\section*{Majorana conductance of a vortex core, normal tip against BCS tip}

\textbf{Problem.} A tunnelling tip stands above a vortex in a Bi$_2$Te$_3$ film on NbSe$_2$. I model the core by one isolated Majorana zero mode, which is the sole state of the sample that the tip couples to, through one spin state. With a normal tip, the mode has an assumed half-width $\Gamma=$ 0.002 meV. A BCS tip has the same normal-state coupling and an assumed gap $\Delta_t=$ 1.3 meV. Find

(a) the conductance with the normal tip at $T=0$, at zero bias and at $V=$ 0.003 mV;

(b) the zero-bias conductance with the normal tip at $T=$ 0.4 K;

(c) the height of the conductance peaks with the BCS tip at $T=0$, and the conductance at a bias $\eta_*/e$ above threshold, where $\eta_*=(\Gamma^2\Delta_t/2)^{1/3}$;

(d) the threshold conductance with the BCS tip at the temperature of (b).

\textbf{Conventions.} I take $e>0$ and measure the excitation energy $E$ from the chemical potential of the sample. Positive $V$ raises the electron chemical potential of the tip by $eV$. An incoming electron then has occupation $f(E-eV)$ and an incoming hole $f(E+eV)$, with $f(\epsilon)=1/(e^{\epsilon/kT}+1)$. Current counts as positive when electrons flow from tip to sample.

\subsection*{Andreev reflection from one zero mode}

Let $b$ be the amplitude of the mode and $a_{\rm in}$, $a_{\rm out}$ the flux-normalised electron and hole amplitudes in the tip. With coupling vector $w=(\sqrt{\Gamma_e},\sqrt{\Gamma_h}\,e^{i\varphi})^T$ I write
\begin{equation}
\left(E+\tfrac{i}{2}\kappa\right)b=w^\dagger a_{\rm in},\qquad a_{\rm out}=a_{\rm in}-i\,w\,b .
\end{equation}
The outgoing flux exceeds the incoming flux by $(w^\dagger w-\kappa)|b|^2$. Flux conservation therefore fixes $\kappa=\Gamma_e+\Gamma_h$. The probability that an electron returns as a hole is
\begin{equation}
R(E)=\frac{\Gamma_e\Gamma_h}{E^2+(\Gamma_e+\Gamma_h)^2/4}.
\label{eq:R}
\end{equation}
The wavefunction of a Majorana mode is its own particle-hole conjugate, so its electron and hole components have equal modulus. For a normal tip with a constant density of states this gives $\Gamma_e=\Gamma_h=\Gamma$ and
\begin{equation}
R(E)=\frac{\Gamma^2}{E^2+\Gamma^2}.
\end{equation}

An electron that returns as a hole passes charge $2e$ to the sample, and the reverse process takes $2e$ back. Counting each excitation once, at $E>0$,
\begin{equation}
I=\frac{2e}{h}\int_0^\infty R(E)\,[f(E-eV)-f(E+eV)]\,dE .
\label{eq:I}
\end{equation}

\subsection*{(a) Normal tip, zero temperature}

For $V>0$ the bracket in (\ref{eq:I}) is 1 up to $E=eV$ and 0 above. Differentiating the integral at its upper limit,
\begin{equation}
G(V)=\frac{2e^2}{h}\,\frac{\Gamma^2}{(eV)^2+\Gamma^2}.
\end{equation}
At zero bias $\Gamma$ cancels, and $G=2e^2/h=$ 77.5 $\mu$S. At $V=$ 0.003 mV the Lorentzian factor is 0.308, so $G=$ 23.8 $\mu$S.

\subsection*{(b) Normal tip, finite temperature}

At $V=0$, differentiating (\ref{eq:I}) and using the evenness of the integrand gives
\begin{equation}
G=\frac{2e^2}{h}\int_{-\infty}^{\infty}\frac{\Gamma^2}{E^2+\Gamma^2}\;\frac{1}{4kT}\,{\rm sech}^2\!\frac{E}{2kT}\,dE .
\label{eq:T}
\end{equation}
For $kT\gg\Gamma$ the factor ${\rm sech}^2$ tends to 1 across the Lorentzian, whose area is $\pi\Gamma$. Hence
\begin{equation}
G\simeq\frac{2e^2}{h}\,\frac{\pi\Gamma}{4kT}.
\end{equation}
Here $kT=$ 0.0345 meV and $kT/\Gamma=$ 17.2. The limiting formula gives a factor 0.0456 and $G=$ 3.53 $\mu$S. Since ${\rm sech}^2\le1$, this is an upper bound. Numerical integration of (\ref{eq:T}) gives a factor 0.0442 and
\begin{equation}
G=3.42\ \mu{\rm S}.
\end{equation}

\subsection*{(c) BCS tip, zero temperature}

I now weight each width with the BCS density of states at the energy seen from the tip:
\begin{equation}
\Gamma_{e,h}=\Gamma\,\frac{|E\mp eV|}{\sqrt{(E\mp eV)^2-\Delta_t^2}},\qquad |E\mp eV|>\Delta_t ,
\end{equation}
with the upper sign for electrons. Outside the gap the normal part of the BCS propagator is imaginary, so it broadens the mode without shifting it. The BCS tip pairs electrons in spin singlets, so its anomalous propagator vanishes between equal spin states. The mode couples through one spin state, hence this propagator does not enter and (\ref{eq:R}) holds with these widths.

Take $V>0$ and $\eta=eV-\Delta_t$. Current at $T=0$ needs a filled incoming electron state, $E-eV<-\Delta_t$, and an open outgoing hole channel, $E+eV>\Delta_t$. Both hold for $|E|<\eta$, so this current vanishes below threshold. For $0<\eta\ll\Delta_t$ I set $E=x\eta$ and $s=\sqrt{1-x^2}$. The widths become
\begin{equation}
\Gamma_{e,h}=\Gamma\sqrt{\frac{\Delta_t}{2\eta(1\mp x)}} .
\end{equation}
Inserting them in (\ref{eq:R}), with $u=\eta/\eta_*$,
\begin{equation}
R=\frac{2s}{1+s+2u^3x^2s^2},\qquad \eta_*=\left(\frac{\Gamma^2\Delta_t}{2}\right)^{1/3}.
\end{equation}
The current is $I=(2e/h)\,\eta\int_0^1R\,dx$. As $\eta\to0^+$ the term in $u^3$ drops out. With $x=\sin\theta$,
\begin{equation}
\int_0^1\frac{2s}{1+s}\,dx
=2-2\int_0^{\pi/2}\frac{\cos\theta}{1+\cos\theta}\,d\theta
=2-2\left(\frac{\pi}{2}-1\right)=4-\pi .
\end{equation}
The conductance just above threshold is therefore
\begin{equation}
G=(4-\pi)\,\frac{2e^2}{h},
\end{equation}
a factor 0.858, or 66.5 $\mu$S. Like the zero-bias value in (a), it does not contain $\Gamma$.

To see that this is a maximum, I differentiate the current at finite $u$ and write $q=u^3x^2s^2$:
\begin{equation}
\frac{G}{2e^2/h}=\int_0^1\frac{2s\,(1+s-4q)}{(1+s+2q)^2}\,dx .
\label{eq:u}
\end{equation}
Because $q\ge0$, the integrand is at most $2s/(1+s)$, and it is smaller wherever $q>0$. The conductance thus jumps from zero to its peak at threshold and is lower for every $u>0$ in this near-edge form. Reversing $V$ exchanges $\Gamma_e$ and $\Gamma_h$, which leaves $R$ unchanged and reverses the current. The peaks at $eV=\pm\Delta_t$ consequently have equal height.

The numbers give $\eta_*=$ 0.0138 meV, which is 0.011 of $\Delta_t$. At $V=(\Delta_t+\eta_*)/e=$ 1.314 mV, equation (\ref{eq:u}) with $u=1$ gives a factor 0.494, or $G=$ 38.3 $\mu$S.

\subsection*{(d) BCS tip, finite temperature}

I keep $\Delta_t$ at its assumed value and follow the contribution of the same window $|E|<\eta$. As $\eta\to0^+$ the occupation bracket in (\ref{eq:I}) tends to
\begin{equation}
f(-\Delta_t)-f(\Delta_t)=\tanh\frac{\Delta_t}{2kT}.
\end{equation}
The threshold conductance from this window is therefore
\begin{equation}
G=(4-\pi)\,\frac{2e^2}{h}\,\tanh\frac{\Delta_t}{2kT}.
\end{equation}
At $T=$ 0.4 K the argument is 18.9 and the hyperbolic tangent rounds to 1.00. The result is $G=$ 66.5 $\mu$S, which is 19.4 times the zero-bias conductance found with the normal tip at the same temperature. In this model the thermal factor of the normal tip is set by $\Gamma/kT$, whereas that of the BCS tip is set by $\Delta_t/kT$.

The zero-bias conductance with the normal tip is compared with the threshold conductance with the BCS tip, from the window $|E|<\eta$, in the figure as a function of temperature, with $\Gamma=$ 0.002 meV and $\Delta_t=$ 1.3 meV held fixed. The normal tip gives the larger value only below about 0.0062 K. On warming its conductance falls towards zero, while that of the BCS tip stays level across the plotted range.

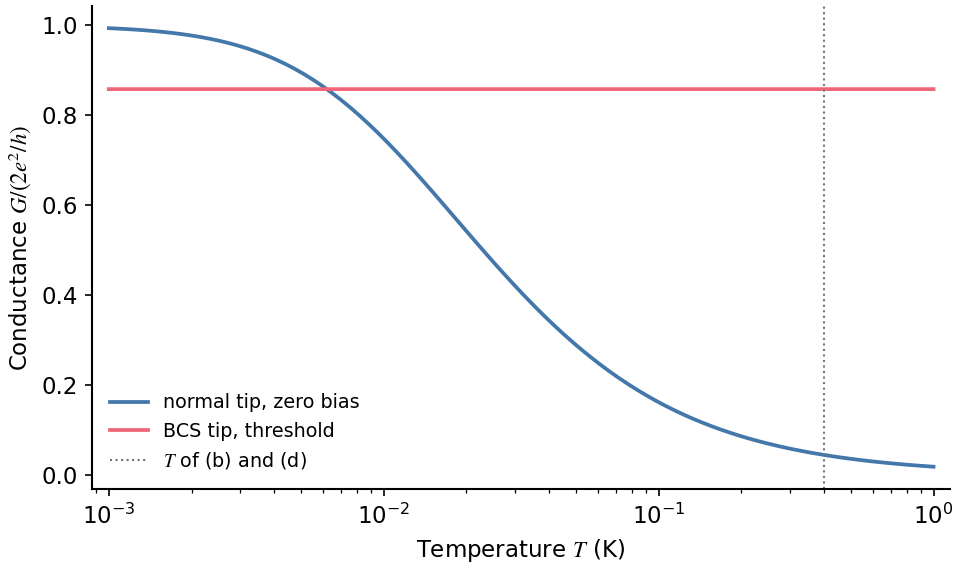

